\section*{Margin comments on the Hall maximum at the crossover from band to impurity conduction}

\paragraph{The statement.}
Holes of fixed total density $N$ are shared between a valence band (density $p_1$, mobility $\mu_1$) and an impurity band (density $p_2$, mobility $\mu_2$). Both channels have a positive Hall response, and the ratio $b=\mu_1/\mu_2>1$ is constant. As holes pass from one channel to the other, the low-field Hall coefficient $R$ peaks where the two conductivities are equal, and
\begin{equation}
\frac{R_{\max}}{R_0}=\frac{(b+1)^2}{4b},\qquad R_0=\frac{1}{eN}.
\label{eq:claim}
\end{equation}
The numbers below belong to a model of boron-doped diamond with $b=200$. For this ratio, Eq.~(\ref{eq:claim}) gives $R_{\max}/R_0=50.5$.

\paragraph{On ``Hall coefficient'': conventions.}
The elementary charge $e$ is positive, the magnetic field $B$ points along $+z$, and the measured current flows along $x$. The Hall coefficient is $R=E_y/(j_xB)$ at $j_y=0$. In channel $i$ the steady drift velocity obeys
\begin{equation}
\mathbf v_i=\mu_i(\mathbf E+\mathbf v_i\times\mathbf B).
\label{eq:drift}
\end{equation}
Thus the Hall factor of each channel is one. Both channels feel the same electric field, and their currents add. Write $\sigma_i=ep_i\mu_i$ and $\sigma=\sigma_1+\sigma_2$. To first order in $B$, Eq.~(\ref{eq:drift}) gives
\begin{equation}
j_x=\sigma E_x,\qquad
j_y=\sum_i\sigma_i(E_y-\mu_iBE_x).
\label{eq:currents}
\end{equation}
Setting the total $j_y$ to zero yields
\begin{equation}
R=\frac{\mu_H}{\sigma},\qquad
\mu_H=\frac{\sigma_1\mu_1+\sigma_2\mu_2}{\sigma_1+\sigma_2}.
\label{eq:R}
\end{equation}
The Hall mobility $\mu_H$ is therefore a mean weighted by conductivity, not by density.

\paragraph{On ``fixed total density'': what is being counted.}
Let there be $N_A$ acceptors and $N_D<N_A$ donors per volume. Assume that every donor is ionised, that there are no conduction electrons, and that an acceptor binds at most one hole. With $N_A^-$ ionised acceptors, neutrality reads $p_1+N_D=N_A^-$. The holes on neutral acceptors number $p_2=N_A-N_A^-$. Adding the two relations gives
\begin{equation}
p_1+p_2=N_A-N_D=N.
\label{eq:N}
\end{equation}
The sum does not depend on temperature. The model assigns the mobility $\mu_2$ to every hole on a neutral acceptor. With this premise, $N$ is also the density of mobile holes.

\paragraph{On ``shared'': one hole and two levels.}
The smallest model has one hole and two energy levels. The lower level is one impurity state. The upper level lies higher by the hole energy $\Delta$ and stands for the band, with $g$ states of equal energy. A sample contains $N$ such independent units per volume. In thermal equilibrium the probability that the hole is in the band level is
\begin{equation}
x=\frac{p_1}{N}=\frac{g\,e^{-\Delta/kT}}{1+g\,e^{-\Delta/kT}}.
\label{eq:x}
\end{equation}
A hole in the upper level responds with $\mu_1$, and a hole in the lower level with $\mu_2$. Equation~(\ref{eq:R}) becomes
\begin{equation}
\frac{R}{R_0}=\frac{xb^2+1-x}{(xb+1-x)^2}.
\label{eq:Fx}
\end{equation}
At $x=0$ and at $x=1$ this ratio equals one. The maximum lies between two ends at which the Hall coefficient counts all holes correctly.

\paragraph{On ``equal conductivities'': the variable that makes it plain.}
The population $x$ hides the symmetry of Eq.~(\ref{eq:Fx}). Use instead the band's share of the conductivity, $s=\sigma_1/\sigma$. Then
\begin{equation}
\mu_H=s\mu_1+(1-s)\mu_2 .
\label{eq:muH}
\end{equation}
The densities are $p_1=s\sigma/(e\mu_1)$ and $p_2=(1-s)\sigma/(e\mu_2)$. Their sum is $N$, so the mean drift mobility $\bar\mu=\sigma/(eN)$ obeys
\begin{equation}
\frac1{\bar\mu}=\frac{s}{\mu_1}+\frac{1-s}{\mu_2}.
\label{eq:mubar}
\end{equation}
Since $R/R_0=\mu_H/\bar\mu$, multiplication of Eqs.~(\ref{eq:muH}) and (\ref{eq:mubar}) gives
\begin{equation}
\frac{R}{R_0}=s^2+(1-s)^2+s(1-s)\left(b+\frac1b\right)
=1+s(1-s)\frac{(b-1)^2}{b}.
\label{eq:parabola}
\end{equation}
This is a parabola in $s$, symmetric about $s=1/2$ and open downwards. Its vertex is the point $\sigma_1=\sigma_2$, and its height there is
\begin{equation}
1+\frac{(b-1)^2}{4b}=\frac{(b+1)^2}{4b}.
\label{eq:vertex}
\end{equation}
Exchanging the conductivity shares of the two channels leaves $R$ unchanged. Exchanging their populations does not have this property when $b\ne1$, since Eq.~(\ref{eq:Fx}) is not symmetric under $x\to1-x$.

\paragraph{On the factor $(b+1)^2/(4b)$: two means.}
At $s=1/2$ the Hall mobility is the arithmetic mean of $\mu_1$ and $\mu_2$, by Eq.~(\ref{eq:muH}). The drift mobility is their harmonic mean, by Eq.~(\ref{eq:mubar}). Hence
\begin{equation}
\frac{R_{\max}}{R_0}=\frac{(\mu_1+\mu_2)/2}{2\mu_1\mu_2/(\mu_1+\mu_2)}
=\frac{(\mu_1+\mu_2)^2}{4\mu_1\mu_2}.
\label{eq:means}
\end{equation}
The factor is one when the mobilities agree and exceeds one when they differ.

\paragraph{On ``crossover'': few holes are in the band.}
Equal conductivities require $xb=1-x$, so
\begin{equation}
x_*=\frac1{b+1}.
\label{eq:xstar}
\end{equation}
For $b=200$ the band holds the fraction 0.00498 of the holes at the peak. The crossover of conduction is thus distinct from the crossover of population, which lies at $x=1/2$. At equal populations Eq.~(\ref{eq:Fx}) gives $R/R_0=2(b^2+1)/(b+1)^2$, here 1.98.

\paragraph{On the temperature of the peak.}
In the two-level model the ratio of conductivities is
\begin{equation}
r=\frac{\sigma_1}{\sigma_2}=\frac{bx}{1-x}=gb\,e^{-\Delta/kT}.
\label{eq:r}
\end{equation}
With $g$, $b$ and $\Delta$ constant, $r$ rises steadily with temperature and passes through one at
\begin{equation}
kT_*=\frac{\Delta}{\ln(gb)},\qquad gb>1.
\label{eq:Tstar}
\end{equation}
Since $s(1-s)=r/(1+r)^2=1/[4\cosh^2(\tfrac12\ln r)]$, the whole curve has the closed form
\begin{equation}
\frac{R}{R_0}=1+\frac{(b-1)^2}{4b}\,
\frac{1}{\cosh^2\!\left[\dfrac{\Delta}{2k}\left(\dfrac1T-\dfrac1{T_*}\right)\right]}.
\label{eq:sech}
\end{equation}
The excess $R/R_0-1$ is symmetric in $1/T$ about $1/T_*$. It falls to half its maximum where $\cosh^2(\tfrac12\ln r)=2$, that is, where $\cosh(\ln r)=3$. The two half-height temperatures $T_\pm$ therefore obey
\begin{equation}
\frac{\Delta}{kT_\pm}=\ln(gb)\mp\ln(3+2\sqrt2).
\label{eq:half}
\end{equation}
Here $T_+$ is finite and positive when $gb>3+2\sqrt2$.

Take the assumed values $\Delta=0.3$ eV and $g=5$. The peak then lies at $T_*=504$ K. The table follows the curve through the peak.

\begin{center}
\begin{tabular}{lccc}
$T$ (K) & band population $x$ & conductivity share $s$ & $R/R_0$\\
\hline
300 & 4.56 × 10⁻⁵ & 0.00904 & 2.77\\
402 & 8.57 × 10⁻⁴ & 0.146 & 25.8\\
504 & 0.00498 & 1/2 & 50.5\\
677 & 0.0283 & 0.854 & 25.8\\
1000 & 0.133 & 0.969 & 7.04
\end{tabular}
\end{center}

The second and fourth rows are the half-height points. They are symmetric in $1/T$, so on a linear temperature scale the hot side of the peak is the wider one.

\paragraph{On the comparison of the small model with the statement.}
The general statement leaves open how the holes are redistributed. The two-level model supplies one path, Eq.~(\ref{eq:x}), on which $x$ grows with temperature. Changing $g$ shifts the curve along the $1/T$ axis and changing $\Delta$ rescales it along this axis, but $b$ alone fixes its height. The maximum of Eq.~(\ref{eq:sech}) is $1+(b-1)^2/(4b)$, which is identical with Eq.~(\ref{eq:claim}). Any other path with constant $N$ and $b$ that passes through $s=1/2$ reaches the same maximum, because Eq.~(\ref{eq:parabola}) does not contain the path.

The separate roles of $g$, $\Delta$ and $b$ in Eq.~(\ref{eq:sech}) show when $R/R_0$ is plotted against $1/T$. The reference curve has $g=5$, $\Delta=0.3$ eV and $b=200$, and each other curve changes only the parameter named in the key. A larger $g$ moves the peak to larger $1/T$ and a larger $\Delta$ narrows it and moves it to smaller $1/T$, both at unchanged height, whereas a smaller $b$ lowers it.

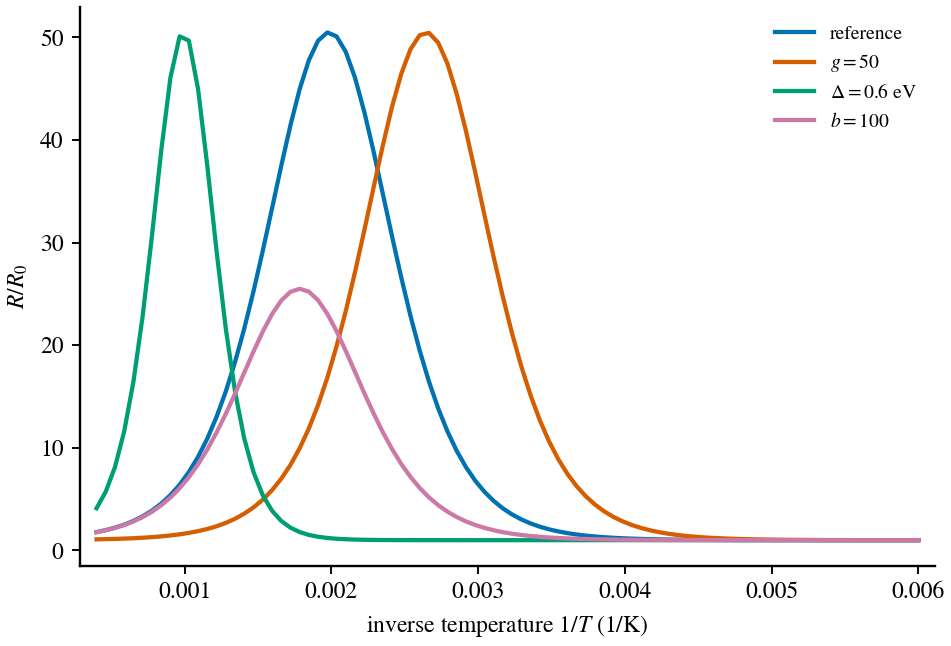

\paragraph{On reading $1/(eR)$ as a density.}
The apparent density $N_H=1/(eR)$ has its minimum at the peak of $R$. There
\begin{equation}
N_H=\frac{4b}{(b+1)^2}\,N=\frac{4b}{b+1}\,p_1 .
\label{eq:apparent}
\end{equation}
It is neither the total density nor the band density. For an assumed total density $N=10^{19}$ cm$^{-3}$, the apparent density is 1.98 × 10¹⁷ cm$^{-3}$, while the band holds 4.98 × 10¹⁶ cm$^{-3}$. The Hall coefficient rises from $R_0=0.624$ cm$^3$/C to 31.5 cm$^3$/C. No hole has left the system.

\paragraph{On the conductivity at the same point.}
The conductivity has no extremum at the peak. At constant mobilities it grows linearly with the band population,
\begin{equation}
\sigma=eN\mu_2\,[1+(b-1)x].
\label{eq:sigma}
\end{equation}
At $x_*$ the bracket equals $2b/(b+1)$, here 1.99. Between $x=0$ and the peak, $R$ thus grows by the factor 50.5 and $\sigma$ by the factor 1.99. Their product, the Hall mobility, grows by $(b+1)/2=100.5$.

\paragraph{On ``no transverse current'': it holds for the sum.}
The condition $j_y=0$ does not stop the transverse current of each channel. Inserting $E_y=\mu_HBE_x$ into Eq.~(\ref{eq:currents}) gives
\begin{equation}
j_{1y}=-j_{2y}=-s(1-s)(\mu_1-\mu_2)B\,j_x .
\label{eq:loop}
\end{equation}
The band holes drift towards one side and the impurity-band holes towards the other. The same product $s(1-s)$ governs the excess in Eq.~(\ref{eq:parabola}). At fixed $j_x$, $B$ and mobilities, the opposed currents and the Hall coefficient peak together. Setting $j_{1y}$ and $j_{2y}$ to zero separately would demand two different values of $E_y$ whenever $\mu_1\ne\mu_2$.

With the assumed mobility $\mu_2=0.5$ cm$^2$/(V\,s), the band mobility is $\mu_1=100$ cm$^2$/(V\,s). At $B=1$ T and equal conductivities, each transverse current is the fraction 0.00249 of $j_x$.

\paragraph{On ``low-field''.}
Equation~(\ref{eq:drift}) can be solved without expansion in $B$. Inverting the summed conductivity tensor gives
\begin{equation}
\frac{R(B)}{R_0}=1+\frac{x(1-x)(\mu_1-\mu_2)^2}{\bar\mu^2+(\mu_1\mu_2B)^2},
\qquad \bar\mu=x\mu_1+(1-x)\mu_2 .
\label{eq:field}
\end{equation}
At equal zero-field conductivities, $\bar\mu$ is the harmonic mean, and the excess becomes
\begin{equation}
\frac{R(B)}{R_0}-1=\frac{(b-1)^2}{4b}\,\frac{1}{1+(\mu_HB)^2},
\qquad \mu_H=\frac{\mu_1+\mu_2}{2}.
\label{eq:fieldpeak}
\end{equation}
The low-field condition at this point is thus $(\mu_HB)^2\ll1$. For the field and mobilities just used, $(\mu_HB)^2$ is 2.53 × 10⁻⁵. As $B\to\infty$ the excess vanishes, and $R$ returns to $1/(eN)$ for every division of the holes.

\paragraph{On ``same-sign Hall responses''.}
Let the impurity band keep the drift mobility $\mu_2$ but have the Hall mobility $\eta\mu_2$, with $-1\le\eta\le1$. Equation~(\ref{eq:muH}) becomes $\mu_H=s\mu_1+(1-s)\eta\mu_2$, while Eq.~(\ref{eq:mubar}) stays. The product is still quadratic in $s$, with the vertex
\begin{equation}
s_\eta=\frac{b^2-2\eta b+\eta}{2(b-1)(b-\eta)},\qquad
\frac{R_\eta}{R_0}=\frac{(b^2-\eta)^2}{4b(b-1)(b-\eta)} .
\label{eq:eta}
\end{equation}
The vertex lies inside $0<s<1$ when $b+\eta/b>2$. For $\eta=1$ this holds at every $b>1$, and Eq.~(\ref{eq:eta}) returns $s=1/2$ and Eq.~(\ref{eq:claim}). For $b=200$ and $\eta=0$ the peak has $s=0.5025$ and height 50.251. For $\eta=-1$ the values are 0.5050 and 50.004. The sign shows at the cold end instead: as $s\to0$, $R\to\eta R_0$. With $\eta=-1$ the Hall coefficient therefore changes sign below the peak.

\paragraph{On ``mobility ratio $b$'': it must stay constant along the path.}
If $b$ changes with temperature, the point $s=1/2$ is no longer stationary. Let $\beta(T)=b\,(T_*/T)^\nu$ replace $b$, so that $\beta(T_*)=b$. The excess is $s(1-s)(\beta-1)^2/\beta$. Its logarithmic derivative with respect to $\ln T$ uses $d\ln[s(1-s)]=(1-2s)\,d\ln r$ and $d\ln r/d\ln T=\Delta/kT-\nu$. Setting the derivative to zero gives
\begin{equation}
(1-2s)\left(\frac{\Delta}{kT}-\nu\right)=\nu\,\frac{\beta+1}{\beta-1}.
\label{eq:shift}
\end{equation}
For $\nu=0$ and $\Delta>0$ this reduces to $s=1/2$. For an assumed exponent $\nu=1$, the maximum between $T_-$ and $T_+$ lies at 478 K, where $s=0.420$. The peak has moved to the cold side of equal conductivities, because the falling ratio $\beta$ lowers the parabola as the temperature rises.

\paragraph{On ``two channels'': a third one of intermediate mobility cannot raise the maximum.}
Let the mobilities of the $N$ holes have any distribution between $\mu_2$ and $\mu_1$, with Eq.~(\ref{eq:drift}) valid for each hole. The low-field result is $R/R_0=\langle\mu^2\rangle/\langle\mu\rangle^2$. Averaging $(\mu_1-\mu)(\mu-\mu_2)\ge0$ gives $\langle\mu^2\rangle\le(\mu_1+\mu_2)\langle\mu\rangle-\mu_1\mu_2$. Division by $\langle\mu\rangle^2$ and completion of the square yield
\begin{equation}
\frac{R}{R_0}\le\frac{(\mu_1+\mu_2)^2}{4\mu_1\mu_2}
-\mu_1\mu_2\left(\frac1{\langle\mu\rangle}-\frac{\mu_1+\mu_2}{2\mu_1\mu_2}\right)^2
\le\frac{(b+1)^2}{4b}.
\label{eq:bound}
\end{equation}
Equality in the first step requires every hole to have one of the two extreme mobilities. Equality in the second requires $\langle\mu\rangle$ to be their harmonic mean. Together these conditions describe the two-level model at $\sigma_1=\sigma_2$. A uniform distribution over the same interval gives $4(b^2+b+1)/[3(b+1)^2]$, which is 1.33 for $b=200$, against 50.5 for the two levels.